# Valley-orbit states in the ionisation curve of a sulfur donor in GaP

## Problem

An n-type gallium phosphide layer contains sulfur donors at a density $N_D$ and no acceptors. The donor is described by a model: three equivalent conduction-band valleys each contribute one hydrogen-like 1s orbital, and a coupling between the valleys splits these three orbitals into a singlet ground level $A_1$ and a doublet level $E$. Each orbital holds either spin direction.

Energies are counted from the conduction-band edge $E_c$. The binding energy $E_b$ is the positive energy that lifts an electron from $A_1$ to $E_c$, and $\Delta$ is the height of $E$ above $A_1$.

| Quantity | Value | Status |
|---|---|---|
| Donor density $N_D$ | 10¹⁷ cm⁻³ | given |
| Temperatures $T$ | 100 K, 200 K, 300 K | given |
| Binding energy $E_b$ of $A_1$ | 105 meV | assumed |
| Splitting $\Delta$ | 50 meV | assumed |
| Density-of-states mass of one valley $m_d$ | 0.4 $m_e$ | assumed |
| Density-of-states mass of the valence band $m_h$ | 0.8 $m_e$ | assumed |
| Band gap $E_g$ at 300 K | 2.27 eV | compiled value, Wing 2021 |

The premises are:

- A donor is either ionised or holds one electron in the 1s manifold. Higher orbitals and a second electron are left out.
- The donors do not interact, and the layer is uniform and in thermal equilibrium.
- The valleys are parabolic, and the electron gas is non-degenerate.
- $E_b$, $\Delta$, $E_g$ and the masses do not change with temperature.

**Tasks**

1. Find the degeneracies of the two levels and the effective degeneracy factor $g(T)$.
2. Calculate the electron density $n$ at the three temperatures. At 300 K, compare it with the results for the fixed factors $g=2$ and $g=6$.
3. Derive the slope of $\ln n$ against $1/kT$ and evaluate it.
4. A second layer of the same kind, with unknown donor density, gives a reading of $n=$ 6 × 10¹⁶ cm⁻³ at 300 K. Find its donor density, and the error made by setting $g=2$.

## Solution

### 1. Levels and degeneracy factor

Let $-E_0$ be the energy of each valley orbital before coupling, and let $-v$ with $v>0$ be the coupling between any two valleys. In the basis of the three valley orbitals the Hamiltonian is

$$
H=\begin{pmatrix}-E_0&-v&-v\\-v&-E_0&-v\\-v&-v&-E_0\end{pmatrix}.
$$

The equal-weight combination $(1,1,1)/\sqrt3$ has the energy $-E_0-2v$. Every combination whose coefficients add up to zero has the energy $-E_0+v$, and there are two independent ones. The first level is $A_1$ and the second is $E$, so

$$
E_b=E_0+2v,\qquad \Delta=3v .
$$

With spin, $A_1$ has 2 states and $E$ has 4.

The statistical weight of a donor follows from the grand canonical ensemble. With the Fermi level $\mu$, the empty (ionised) donor has weight 1. An occupied state at height $\delta_j$ above the ground level has weight $\exp[(\mu-E_c+E_b-\delta_j)/kT]$. Summing over all occupied states gives the ratio of neutral to ionised donors:

$$
\frac{N_D^0}{N_D^+}=g(T)\,\exp\!\left(\frac{\mu-E_c+E_b}{kT}\right),\qquad
g(T)=\sum_j g_j\,e^{-\delta_j/kT}.
$$

Here $g_j$ counts the states of level $j$, including spin. For the present manifold

$$
g(T)=2\left[1+2\,e^{-\Delta/kT}\right].
$$

This factor rises from 2 for $kT\ll\Delta$ towards 6 for $kT\gg\Delta$. The sum adapts to other manifolds: a singlet ground level with a triplet at $\Delta_{T_2}$ and a doublet at $\Delta_E$ gives $2[1+3e^{-\Delta_{T_2}/kT}+2e^{-\Delta_E/kT}]$.

### 2. Electron density

**Band states.** One parabolic valley, with both spins, has the density of states $(2m_d/\hbar^2)^{3/2}\sqrt{\varepsilon}/(2\pi^2)$ at the energy $\varepsilon$ above $E_c$. Multiplying by the Boltzmann factor and integrating, with $\int_0^\infty\sqrt{x}\,e^{-x}dx=\sqrt\pi/2$, gives for three valleys

$$
n=N_c\,e^{(\mu-E_c)/kT},\qquad
N_c=6\left(\frac{m_d kT}{2\pi\hbar^2}\right)^{3/2}.
$$

**Mass-action law.** Multiplying $n$ by $N_D^+/N_D^0$ removes the Fermi level:

$$
\frac{n\,N_D^+}{N_D^0}=K(T),\qquad K(T)=\frac{N_c}{g(T)}\,e^{-E_b/kT}.
$$

**Neutrality.** Without acceptors, and with holes neglected, $N_D^+=n$ and $N_D^0=N_D-n$. Therefore

$$
\frac{n^2}{N_D-n}=K,\qquad\text{or}\qquad n^2+Kn-KN_D=0 .
$$

The positive root is

$$
n=\frac{2N_D}{1+\sqrt{1+4N_D/K}} .
$$

This is the solution for a donor with a single level, with the constant degeneracy factor replaced by $g(T)$.

**Numbers at 300 K.** The thermal energy is $kT=$ 25.9 meV, so $e^{-\Delta/kT}=$ 0.145 and $g=$ 2.58. The effective density of states is $N_c=$ 1.90 × 10¹⁹ cm⁻³. The Boltzmann factor of the binding energy is $e^{-E_b/kT}=$ 0.0172. These give

$K=$ (1.90 × 10¹⁹ cm⁻³ / 2.58) × (0.0172) = 1.27 × 10¹⁷ cm⁻³.

With $4N_D/K=$ 3.14, the root is $n=$ 6.59 × 10¹⁶ cm⁻³. The same steps at the other temperatures complete the table.

| $T$ (K) | $kT$ (meV) | $N_c$ (cm⁻³) | $g(T)$ | $K$ (cm⁻³) | $n$ (cm⁻³) | $n/N_D$ |
|---|---|---|---|---|---|---|
| 100 | 8.62 | 3.67 × 10¹⁸ | 2.01 | 9.30 × 10¹² | 9.60 × 10¹⁴ | 0.00960 |
| 200 | 17.2 | 1.04 × 10¹⁹ | 2.22 | 1.06 × 10¹⁶ | 2.76 × 10¹⁶ | 0.276 |
| 300 | 25.9 | 1.90 × 10¹⁹ | 2.58 | 1.27 × 10¹⁷ | 6.59 × 10¹⁶ | 0.659 |

**Comparison at 300 K.** A larger $g$ lowers $K$ and so lowers $n$.

| Degeneracy factor | $n$ (cm⁻³) |
|---|---|
| fixed at 2, level $E$ omitted | 7.01 × 10¹⁶ |
| $g(T)$ | 6.59 × 10¹⁶ |
| fixed at 6, splitting omitted | 5.15 × 10¹⁶ |

Omitting level $E$ raises the calculated density by 6.35 percent. Omitting the splitting while keeping the ground-level binding energy lowers it by 21.8 percent.

The electron density calculated with $g(T)$ is compared with the results for the fixed factors $g=2$ and $g=6$ between 100 K and 300 K, with $N_D=$ 10¹⁷ cm⁻³, $E_b=$ 105 meV, $\Delta=$ 50 meV and $m_d=$ 0.4 $m_e$ held fixed. The curve for $g(T)$ stays close to the one for $g=2$ at the lower temperatures and drops visibly below it towards 300 K, as level $E$ fills. It remains above the curve for $g=6$ over the upper part of the range by a clear margin.

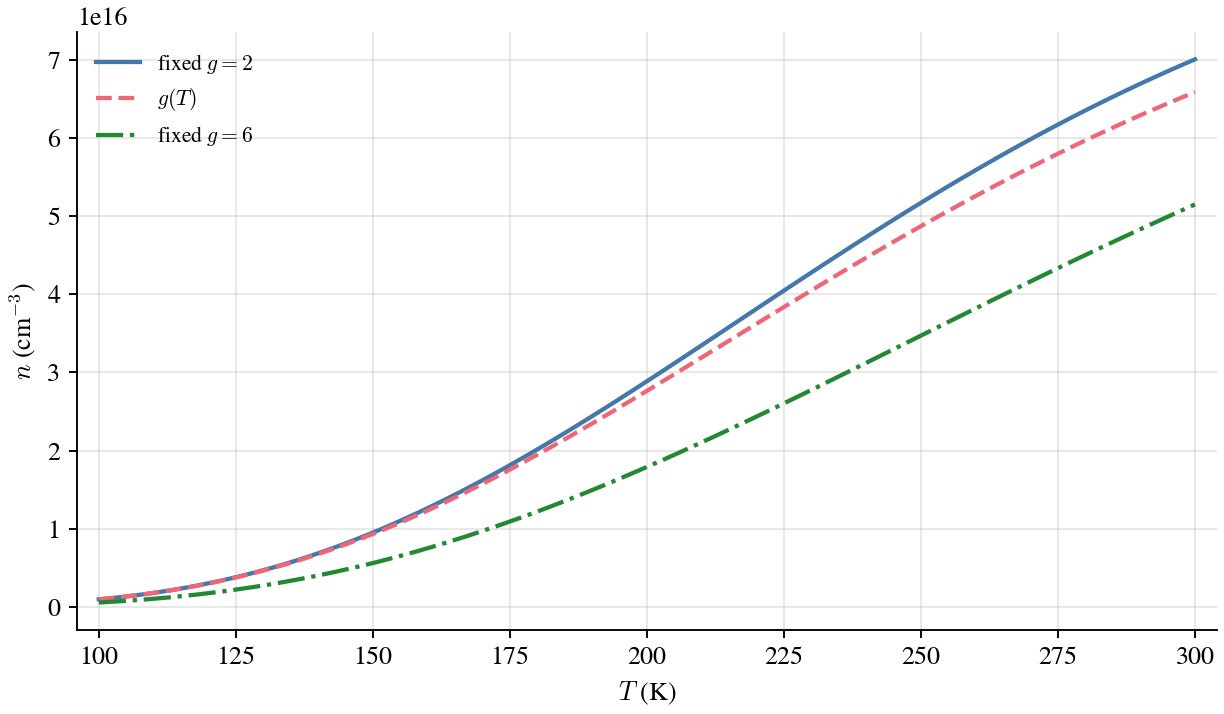

**Check of the premises.** At the Fermi level found for 300 K, the Fermi–Dirac integral gives a density 0.12 percent below the Boltzmann form. The ratio $n/N_c$ is smaller at the two lower temperatures.

For the holes, the product law for non-degenerate carriers gives

$$
p=\frac{N_cN_v}{n}\,e^{-E_g/kT},\qquad N_v=2\left(\frac{m_h kT}{2\pi\hbar^2}\right)^{3/2}.
$$

At 300 K this yields $p/n=$ 5.8 × 10⁻³⁴, and the ratio is smaller at the two lower temperatures. Setting $N_D^+=n$ is consistent with these values.

### 3. Slope of the ionisation curve

Write $\beta=1/kT$ and define the slope as the positive energy

$$
S=-\frac{d\ln n}{d\beta}.
$$

Since $N_c\propto\beta^{-3/2}$, the logarithm of the mass-action constant is

$$
\ln K=\text{const}-\tfrac32\ln\beta-\ln g-\beta E_b .
$$

The derivative of $\ln g$ is minus the mean excitation energy of a neutral donor:

$$
-\frac{d\ln g}{d\beta}=\langle\delta\rangle=w\Delta,\qquad
w=\frac{2e^{-\Delta/kT}}{1+2e^{-\Delta/kT}} .
$$

Here $w$ is the fraction of neutral donors that are in level $E$. With the thermally averaged binding energy $\langle E_b\rangle=E_b-w\Delta$,

$$
-\frac{d\ln K}{d\beta}=\langle E_b\rangle+\tfrac32kT .
$$

Neutrality gives $\ln K=2\ln n-\ln(N_D-n)$, and hence

$$
\frac{d\ln K}{d\beta}=\left(2+\frac{n}{N_D-n}\right)\frac{d\ln n}{d\beta}
=\frac{2N_D-n}{N_D-n}\,\frac{d\ln n}{d\beta}.
$$

With $x=n/N_D$, the slope at any degree of ionisation is

$$
S=\frac{1-x}{2-x}\left(\langle E_b\rangle+\tfrac32kT\right).
$$

In freeze-out, $x\to0$ and the prefactor tends to one half:

$$
S\to\tfrac12\left(\langle E_b\rangle+\tfrac32kT\right).
$$

**Numbers at 200 K.** The fraction in level $E$ is $w=$ 0.0990, so

$\langle E_b\rangle=$ 105 meV − 0.0990 × 50 meV = 100 meV.

Adding $\tfrac32kT=$ 25.9 meV gives 126 meV. The prefactor for $x=$ 0.276 is 0.420, and the slope is $S=$ 52.9 meV.

| $T$ (K) | $w$ | $\langle E_b\rangle$ (meV) | $S$ (meV) | freeze-out limit of $S$ (meV) |
|---|---|---|---|---|
| 100 | 0.00601 | 105 | 58.5 | 58.8 |
| 200 | 0.0990 | 100 | 52.9 | 63.0 |
| 300 | 0.224 | 93.8 | 33.7 | 66.3 |

Twice the slope is not the binding energy. At 100 K it equals 117 meV, which exceeds $E_b$ because of the term $\tfrac32kT$. At 300 K it equals 67.4 meV, which is below $E_b$ because the donors are partly exhausted. Solving the slope formula for the energy corrects for both the band term and the exhaustion:

$$
\langle E_b\rangle=\frac{2-x}{1-x}\,S-\tfrac32kT .
$$

The energy obtained in this way is the thermal average. It falls from $E_b$ at $kT\ll\Delta$ towards $E_b-\tfrac23\Delta=E_0$ at $kT\gg\Delta$. For the assumed parameters, $E_0=$ 71.7 meV.

### 4. Donor density from a carrier reading

The mass-action law solved for the donor density is

$$
N_D=n+\frac{n^2}{K}=n+\frac{g(T)\,n^2}{N_c}\,e^{E_b/kT}.
$$

The first term counts ionised donors and the second counts neutral ones. For the reading at 300 K,

$N_D=$ 6 × 10¹⁶ cm⁻³ + 2.83 × 10¹⁶ cm⁻³ = 8.83 × 10¹⁶ cm⁻³.

With $g=2$ the neutral term shrinks to 2.20 × 10¹⁶ cm⁻³, and the inferred donor density becomes 8.20 × 10¹⁶ cm⁻³. The error is an underestimate of 7.19 percent. It comes from the neutral donors in level $E$, which the fixed factor leaves out.

## Results

- The degeneracy factor is $g(T)=2[1+2e^{-\Delta/kT}]$, which equals 2.58 at 300 K.
- The electron densities are 9.60 × 10¹⁴ cm⁻³, 2.76 × 10¹⁶ cm⁻³ and 6.59 × 10¹⁶ cm⁻³ at 100 K, 200 K and 300 K.
- The slopes at these temperatures are 58.5 meV, 52.9 meV and 33.7 meV.
- The second layer has a donor density of 8.83 × 10¹⁶ cm⁻³.

These values belong to the model with the assumed energies and masses.